# Appendix. LO–TO splitting of an intramolecular mode in a cubic crystal

## A.1 Premises and conventions

An infrared-active vibration gives each molecule of a crystal an oscillating dipole. The fields of these dipoles split the long-wavelength vibration into transverse optical (TO) modes and a longitudinal optical (LO) mode. The splitting, and its appearance in the spectra of small spheres and thin films, follow from four premises.

1. Identical molecules occupy the sites of a cubic Bravais lattice with number density $n$. The crystal is nonmagnetic.
2. Each molecule has a triply degenerate harmonic mode with mass-weighted normal coordinates $\mathbf Q=(Q_x,Q_y,Q_z)$ and damping rate $\gamma$. Its angular frequency at the lattice site, with the dipolar fields of the other molecules switched off, is $\omega_0$.
3. Each molecule is a point dipole with dipole derivative $\mu'=\partial\mu_x/\partial Q_x$, the same along all three axes, and with an isotropic electronic polarizability $\alpha$ that is independent of $\mathbf Q$ and of frequency. The dipolar fields are the sole coupling between the vibrations of different molecules.
4. The macroscopic fields vary little over a region containing many lattice sites. Particles and films are continua with the bulk dielectric function and sharp surfaces.

SI units are used, and dielectric functions are relative to the vacuum permittivity $\varepsilon_0$. Fields vary as $e^{-i\omega t}$, and wavenumbers are $\tilde\nu=\omega/(2\pi c)$. With this sign convention Poynting's theorem gives the mean power dissipated per unit volume by a field of amplitude $\mathbf E$ as

$$
W=\tfrac12\,\varepsilon_0\,\omega\,\operatorname{Im}\varepsilon\;|\mathbf E|^2 . \tag{A1}
$$

By premises 2 and 3, the energy of a molecule in the local field $\mathbf E_{\rm loc}$, produced by all sources other than itself, is

$$
U=\tfrac12\omega_0^2Q^2-\mu'\,\mathbf Q\cdot\mathbf E_{\rm loc}-\tfrac12\alpha E_{\rm loc}^2 .
$$

The dipole is $\boldsymbol\mu=-\partial U/\partial\mathbf E_{\rm loc}$ and the force is $-\partial U/\partial\mathbf Q$. The polarization $\mathbf P=n\boldsymbol\mu$ and the equation of motion are therefore

$$
\mathbf P=n\left(\mu'\mathbf Q+\alpha\mathbf E_{\rm loc}\right),\qquad
\ddot{\mathbf Q}+\gamma\dot{\mathbf Q}+\omega_0^2\mathbf Q=\mu'\mathbf E_{\rm loc}. \tag{A2}
$$

## A.2 The local field

Draw a sphere about one molecule, large compared with the lattice spacing but small enough for $\mathbf P$ to be uniform within it. The matter outside acts as a continuum. The local field is then the macroscopic field $\mathbf E$, minus the continuum field of the matter inside the sphere, plus the field of the discrete dipoles inside it.

The discrete dipoles, at positions $\mathbf r$, produce at the centre the field components

$$
\frac{1}{4\pi\varepsilon_0}\sum_j\mu_j\sum_{\mathbf r\ne0}\frac{3r_ir_j-r^2\delta_{ij}}{r^5}.
$$

The terms with $i\ne j$ cancel in pairs under the reflection $r_i\to-r_i$. The equivalence of the three cubic axes gives $\sum 3r_i^2/r^5=\sum r^2/r^5$, so the terms with $i=j$ sum to zero as well.

The uniformly polarized continuum sphere carries the surface charge $P\cos\vartheta$, with $\vartheta$ measured from $\mathbf P$. By Coulomb's law its field at the centre is

$$
-\frac{\mathbf P}{2\varepsilon_0}\int_0^\pi\cos^2\vartheta\,\sin\vartheta\,d\vartheta=-\frac{\mathbf P}{3\varepsilon_0}.
$$

Subtracting this from $\mathbf E$ gives the Lorentz field,

$$
\mathbf E_{\rm loc}=\mathbf E+\frac{\mathbf P}{3\varepsilon_0}. \tag{A3}
$$

## A.3 Elimination of the electronic polarization

Put $a=n\alpha/(3\varepsilon_0)$ and require $0\le a<1$. Inserting (A3) into the first of equations (A2) gives

$$
(1-a)\,\mathbf P=n\mu'\mathbf Q+3a\,\varepsilon_0\mathbf E .
$$

The background dielectric constant $\varepsilon_\infty$ is defined by $\mathbf P=\varepsilon_0(\varepsilon_\infty-1)\mathbf E$ with the vibration clamped at $\mathbf Q=0$. Hence $\varepsilon_\infty-1=3a/(1-a)$, which yields the Clausius–Mossotti relation and the local-field factor $f$:

$$
a=\frac{\varepsilon_\infty-1}{\varepsilon_\infty+2},\qquad
f\equiv\frac1{1-a}=\frac{\varepsilon_\infty+2}{3}.
$$

The polarization and, through (A3), the local field become

$$
\mathbf P=nf\mu'\mathbf Q+\varepsilon_0(\varepsilon_\infty-1)\mathbf E,\qquad
\mathbf E_{\rm loc}=f\mathbf E+\frac{nf\mu'}{3\varepsilon_0}\mathbf Q . \tag{A4}
$$

Insert this local field into the equation of motion and move the term in $\mathbf Q$ to the left:

$$
\ddot{\mathbf Q}+\gamma\dot{\mathbf Q}+\omega_{\rm TO}^2\mathbf Q=f\mu'\mathbf E, \tag{A5}
$$

$$
\boxed{\;\omega_{\rm TO}^2=\omega_0^2-\frac{n\mu'^2(\varepsilon_\infty+2)}{9\varepsilon_0}\;} \tag{A6}
$$

The lattice is taken to be stable, $\omega_{\rm TO}^2>0$. Equations (A4) and (A5) contain the same effective derivative $f\mu'$, once as the source of polarization and once as the coupling to the macroscopic field.

## A.4 Transverse and longitudinal modes

Consider an undamped plane wave $\mathbf Q\propto e^{i\mathbf k\cdot\mathbf r}$ without free charges, in the electrostatic limit, in which retardation is omitted. The condition $\nabla\times\mathbf E=0$ makes $\mathbf E$ parallel to the unit vector $\hat{\mathbf k}$. By (A4) the displacement field is $\mathbf D=\varepsilon_0\varepsilon_\infty\mathbf E+nf\mu'\mathbf Q$, and $\nabla\cdot\mathbf D=0$ then fixes

$$
\mathbf E=-\frac{nf\mu'}{\varepsilon_0\varepsilon_\infty}\,\hat{\mathbf k}\,(\hat{\mathbf k}\cdot\mathbf Q).
$$

Equation (A5) turns into the eigenvalue problem

$$
\omega^2\mathbf Q=\omega_{\rm TO}^2\mathbf Q+\frac{S}{\varepsilon_\infty}\,\hat{\mathbf k}\,(\hat{\mathbf k}\cdot\mathbf Q),\qquad
S\equiv\frac{nf^2\mu'^2}{\varepsilon_0}. \tag{A7}
$$

The two solutions with $\mathbf Q\perp\mathbf k$ have $\mathbf E=0$ and the frequency $\omega_{\rm TO}$, which justifies the label. The solution with $\mathbf Q\parallel\mathbf k$ has $\mathbf D=0$, and its macroscopic field supplies an additional restoring force. Its frequency $\omega_{\rm LO}$ obeys the **Haas–Hornig relation**

$$
\boxed{\;\omega_{\rm LO}^2-\omega_{\rm TO}^2=\frac{S}{\varepsilon_\infty}=\frac{n\mu'^2}{\varepsilon_0\varepsilon_\infty}\left(\frac{\varepsilon_\infty+2}{3}\right)^2\;} \tag{A8}
$$

for every direction of $\mathbf k$. Adding (A6) and (A8) gives

$$
\omega_{\rm LO}^2=\omega_0^2+\frac{2n\mu'^2(\varepsilon_\infty+2)}{9\varepsilon_0\varepsilon_\infty},
$$

so that $\omega_{\rm TO}<\omega_0<\omega_{\rm LO}$ for $\mu'\neq0$. Solved for the molecular quantities, the relations read

$$
\omega_0^2=\frac{2\omega_{\rm TO}^2+\varepsilon_\infty\omega_{\rm LO}^2}{\varepsilon_\infty+2},\qquad
\mu'^2=\frac{9\varepsilon_0\varepsilon_\infty\left(\omega_{\rm LO}^2-\omega_{\rm TO}^2\right)}{n(\varepsilon_\infty+2)^2}. \tag{A9}
$$

The results extend to a nondegenerate mode, such as the stretch of a diatomic molecule, under two further premises. The molecular axes $\mathbf e$ are distributed with cubic symmetry, so that $\langle e_ie_j\rangle=\delta_{ij}/3$. Every molecule, whatever its orientation, keeps the isotropic $\alpha$ and feels the field (A3). A mode with derivative $\mu'_\parallel$ along its axis is then driven by the force $\mu'_\parallel\,\mathbf e\cdot\mathbf E_{\rm loc}$, and its mean vibrational dipole is

$$
\frac{\mu_\parallel'^2\,\langle\mathbf e\,(\mathbf e\cdot\mathbf E_{\rm loc})\rangle}{\omega_0^2-\omega^2-i\gamma\omega}
=\frac{(\mu_\parallel'^2/3)\,\mathbf E_{\rm loc}}{\omega_0^2-\omega^2-i\gamma\omega}.
$$

This is the response given by (A2) with $\mu'^2=\mu_\parallel'^2/3$, and that substitution carries over to (A6) and (A8).

## A.5 Dielectric function and line shape

For a harmonic field, (A5) gives $\mathbf Q=f\mu'\mathbf E/(\omega_{\rm TO}^2-\omega^2-i\gamma\omega)$. Inserting this into (A4) and using $\mathbf P=\varepsilon_0(\varepsilon-1)\mathbf E$ yields

$$
\varepsilon(\omega)=\varepsilon_\infty+\frac{S}{\omega_{\rm TO}^2-\omega^2-i\gamma\omega}
=\varepsilon_\infty\,\frac{\omega_{\rm LO}^2-\omega^2-i\gamma\omega}{\omega_{\rm TO}^2-\omega^2-i\gamma\omega}. \tag{A10}
$$

Without damping, $\varepsilon$ has a pole at $\omega_{\rm TO}$, has a zero at $\omega_{\rm LO}$ and is negative between them.

For any constant $\eta\ge0$, bringing $\varepsilon+\eta$ to a common denominator and inverting it gives

$$
-\frac1{\varepsilon+\eta}=-\frac1{\varepsilon_\infty+\eta}+\frac{S}{(\varepsilon_\infty+\eta)^2}\,\frac1{\Omega_\eta^2-\omega^2-i\gamma\omega},\qquad
\Omega_\eta^2=\omega_{\rm TO}^2+\frac{S}{\varepsilon_\infty+\eta}. \tag{A11}
$$

By (A8), $\eta=0$ corresponds to $\Omega_\eta=\omega_{\rm LO}$. The resonant terms of (A10) and (A11) lead to the same line shape,

$$
L(\Omega,\gamma)\equiv\omega\operatorname{Im}\frac1{\Omega^2-\omega^2-i\gamma\omega}
=\frac{\gamma}{(\Omega^2-\omega^2)^2/\omega^2+\gamma^2}. \tag{A12}
$$

As a function of $\omega$, it takes its maximum $1/\gamma$ at $\omega=\Omega$. It falls to half that value where $|\Omega^2-\omega^2|=\gamma\omega$, that is, at $\omega=\sqrt{\Omega^2+\gamma^2/4}\pm\gamma/2$. Its full width at half maximum is therefore $\gamma$.

## A.6 A small sphere

Let a sphere of radius $R$, small compared with the wavelength inside and outside it, lie in a medium of real dielectric constant $\varepsilon_m>0$ and in a uniform applied field $E_0$. With $\vartheta$ measured from the field, Laplace's equation is solved by the potential $-E_{\rm in}r\cos\vartheta$ inside and $(-E_0r+C/r^2)\cos\vartheta$ outside. Continuity of the potential and of the normal component of $\mathbf D$ requires

$$
E_{\rm in}=E_0-\frac{C}{R^3},\qquad \varepsilon E_{\rm in}=\varepsilon_m\left(E_0+\frac{2C}{R^3}\right),
$$

whence $E_{\rm in}=3\varepsilon_mE_0/(\varepsilon+2\varepsilon_m)$. Insert this into (A1), use $\operatorname{Im}\varepsilon/|\varepsilon+\eta|^2=\operatorname{Im}[-1/(\varepsilon+\eta)]$, and apply (A11) with $\eta=2\varepsilon_m$:

$$
W=\frac{9\varepsilon_0\varepsilon_m^2S\,|E_0|^2}{2(\varepsilon_\infty+2\varepsilon_m)^2}\,L(\omega_F,\gamma),\qquad
\omega_F^2=\frac{\varepsilon_\infty\omega_{\rm LO}^2+2\varepsilon_m\omega_{\rm TO}^2}{\varepsilon_\infty+2\varepsilon_m}. \tag{A13}
$$

The absorption peaks at the Fröhlich frequency $\omega_F$, where the undamped dielectric function equals $-2\varepsilon_m$. Since $\omega_F^2$ is a mean of $\omega_{\rm TO}^2$ and $\omega_{\rm LO}^2$ with positive weights, the peak lies between the two modes. For $\varepsilon_m=1$, comparison with (A9) shows that $\omega_F=\omega_0$: the depolarizing field $-\mathbf P/(3\varepsilon_0)$ of the sphere cancels the Lorentz term in (A3).

## A.7 Thin films and the Berreman band

A film occupies $0<z<d$. A plane wave of amplitude $E_0$ arrives from the vacuum at $z<0$, in the $xz$ plane, at an angle $\theta<\pi/2$ to the normal. The absorptance $A$ is the absorbed fraction of the incident power.

**Free-standing film.** To zeroth order in $d$, at fixed $\gamma>0$, the film leaves the wave unchanged. For p polarization, with the electric field in the plane of incidence, continuity of tangential $\mathbf E$ and normal $\mathbf D$ gives the interior amplitudes $|E_x|=|E_0|\cos\theta$ and $|E_z|=|E_0|\sin\theta/|\varepsilon|$. Divide the absorbed power per unit area, $Wd$, by the incident power per unit area, $\tfrac12c\varepsilon_0|E_0|^2\cos\theta$. To first order in $d$,

$$
A_p=\frac{\omega d}{c}\left[\cos\theta\,\operatorname{Im}\varepsilon+\frac{\sin^2\theta}{\cos\theta}\operatorname{Im}\left(-\frac1\varepsilon\right)\right]
=\frac{Sd\cos\theta}{c}\,L(\omega_{\rm TO},\gamma)+\Gamma\,L(\omega_{\rm LO},\gamma), \tag{A14}
$$

where (A10)–(A12) have been used and

$$
\Gamma\equiv\frac{Sd}{c\,\varepsilon_\infty^2}\,\frac{\sin^2\theta}{\cos\theta}. \tag{A15}
$$

The tangential field excites a band at $\omega_{\rm TO}$. The normal field excites the Berreman band at $\omega_{\rm LO}$, which vanishes at normal incidence. Its position follows from the boundary condition: a free, uniform vibration along the normal has $D_z=0$, which is the condition that defined the longitudinal mode.

**Film on a metal.** Now let a perfect conductor fill $z>d$, and let $d$ be arbitrary. All fields share the factor $e^{i\omega x\sin\theta/c}$, so the normal wave-vector components in vacuum and in the film are

$$
k_z=\frac{\omega}{c}\cos\theta,\qquad q=\frac{\omega}{c}\sqrt{\varepsilon-\sin^2\theta}.
$$

For p polarization the Ampère–Maxwell law gives $E_x=\partial_zH_y/(i\omega\varepsilon_0\varepsilon)$. In units of the incident amplitude, write $H_y=e^{ik_zz}+r_pe^{-ik_zz}$ in vacuum and $H_y=B\cos q(z-d)$ in the film. The second form makes $E_x$ vanish at the conductor. Continuity of $H_y$ and $E_x$ at $z=0$ requires

$$
1+r_p=B\cos qd,\qquad ik_z(1-r_p)=\frac{q}{\varepsilon}\,B\sin qd .
$$

Dividing the second equation by the first gives $r_p=(1-w)/(1+w)$. Nothing is transmitted, so

$$
A_p=1-|r_p|^2=\frac{4\operatorname{Re}w}{|1+w|^2},\qquad w=-\frac{iq\tan qd}{\varepsilon k_z}. \tag{A16}
$$

Because $w$ is even in $q$, the choice of square root is immaterial.

For s polarization the film field is $E_y\propto\sin q(z-d)$. Continuity of $E_y$ and $\partial_zE_y$ gives an absorptance $A_s$ of the form (A16), with $w$ replaced by $w_s=-ik_z\tan(qd)/q$. The term of $w_s$ linear in $d$ is imaginary, so the expansion of $A_s$ begins at third order, with $\tfrac43(\omega d/c)^3\cos\theta\operatorname{Im}\varepsilon$.

For $|qd|\ll1$, replace $\tan qd$ by $qd$ in (A16) and use (A11) with $\eta=0$:

$$
w=-\frac{i\omega d}{c\cos\theta}\left(1-\frac{\sin^2\theta}{\varepsilon}\right)
=w_\infty-\frac{i\omega\Gamma}{\omega_{\rm LO}^2-\omega^2-i\gamma\omega},\qquad
w_\infty=-\frac{i\omega d}{c\cos\theta}\left(1-\frac{\sin^2\theta}{\varepsilon_\infty}\right).
$$

The background term $w_\infty$ is imaginary, so $\operatorname{Re}w=\Gamma L(\omega_{\rm LO},\gamma)$. If also $|w_\infty|\ll1$, dropping it from the denominator of (A16) leaves

$$
1+w=\frac{\omega_{\rm LO}^2-\omega^2-i(\gamma+\Gamma)\omega}{\omega_{\rm LO}^2-\omega^2-i\gamma\omega},
$$

and therefore

$$
A_p=\frac{4\gamma\Gamma\omega^2}{(\omega_{\rm LO}^2-\omega^2)^2+(\gamma+\Gamma)^2\omega^2}
=\frac{4\gamma\Gamma}{\gamma+\Gamma}\,L(\omega_{\rm LO},\gamma+\Gamma). \tag{A17}
$$

Under these two conditions the film on the metal shows a single band, centred at $\omega_{\rm LO}$, with height $4\gamma\Gamma/(\gamma+\Gamma)^2$ and full width $\gamma+\Gamma$. Thickness and angle enter through $\Gamma$, which acts as a radiative damping rate: they set the height and the width but do not move the centre. To first order in $d$, (A17) is four times the Berreman term of (A14).

## A.8 Numerical illustration

Take a model molecular ice with one triply degenerate mode, representing a condensed film of a process gas such as CF$_4$. All its parameters are assumed, and the results belong to the model:

- density $n$ = 13 nm$^{-3}$ and background dielectric constant $\varepsilon_\infty$ = 1.5;
- uncoupled wavenumber $\tilde\nu_0$ = 1280 cm$^{-1}$ and damping $\gamma/(2\pi c)$ = 10 cm$^{-1}$;
- dipole derivative $\mu'$ = 3 D Å$^{-1}$ amu$^{-1/2}$ for each component.

The local-field factor is $f$ = 1.17. Equations (A6), (A8) and (A13) give the following positions.

| Mode | Wavenumber (cm$^{-1}$) |
|---|---|
| TO | 1241.5 |
| Sphere in a medium with assumed $\varepsilon_m$ = 2 | 1266.1 |
| Sphere in vacuum | 1280.0 |
| LO | 1329.6 |

The LO–TO splitting is 88.1 cm$^{-1}$.

Let a film of this ice, of thickness $d$ = 5 nm, lie on a perfect conductor and be illuminated at $\theta$ = 70°. At $\omega_{\rm LO}$ the two expansion parameters are $|qd|$ = 0.0039 and $|w_\infty|$ = 0.0050, so both conditions for (A17) hold. Equation (A15) gives $\Gamma/(2\pi c)$ = 1.22 cm$^{-1}$. The Berreman band then has a peak absorptance of 0.389 and a full width of 11.2 cm$^{-1}$.

Numerical evaluation of the unexpanded expression (A16) places the maximum at 1329.6 cm$^{-1}$, with height 0.389 and full width 11.2 cm$^{-1}$. At the TO wavenumber the unexpanded expressions give $A_p$ = 0.0015 and $A_s$ = 7.4 × 10⁻⁷, both less than a hundredth of the peak value.

The film on the metal shows only the Berreman band at the LO wavenumber, whereas the same film standing free has a weaker band there and a second one at the TO wavenumber. The curves are the p-polarized absorptances (A17) and (A14), the latter to first order in $d$, for the model ice with $d$ = 5 nm and $\theta$ = 70°. Neither spectrum has a band at the uncoupled wavenumber $\tilde\nu_0$.

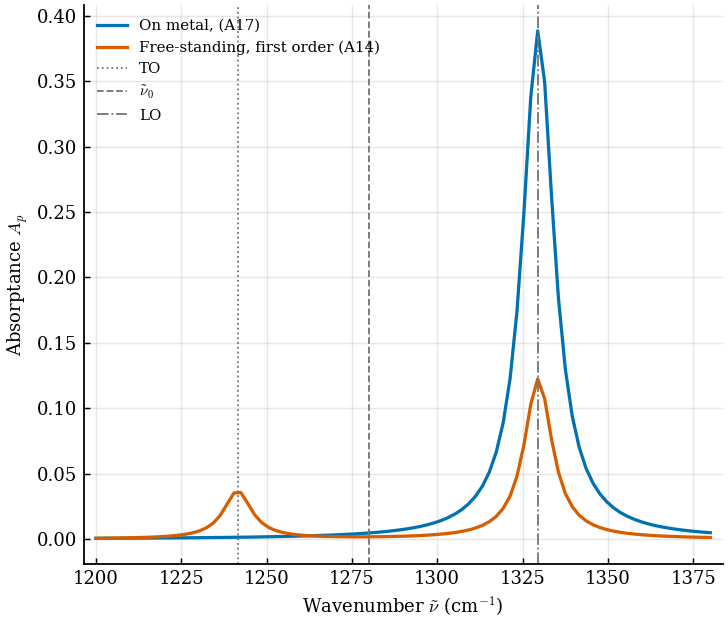

The reflection spectrum of the model film thus has its Berreman band 49.6 cm$^{-1}$ above the uncoupled molecular wavenumber. Inserting this band position as $\omega_{\rm LO}$ into (A9), together with $\omega_{\rm TO}$, returns the dipole derivative $\mu'$ = 3.00 D Å$^{-1}$ amu$^{-1/2}$.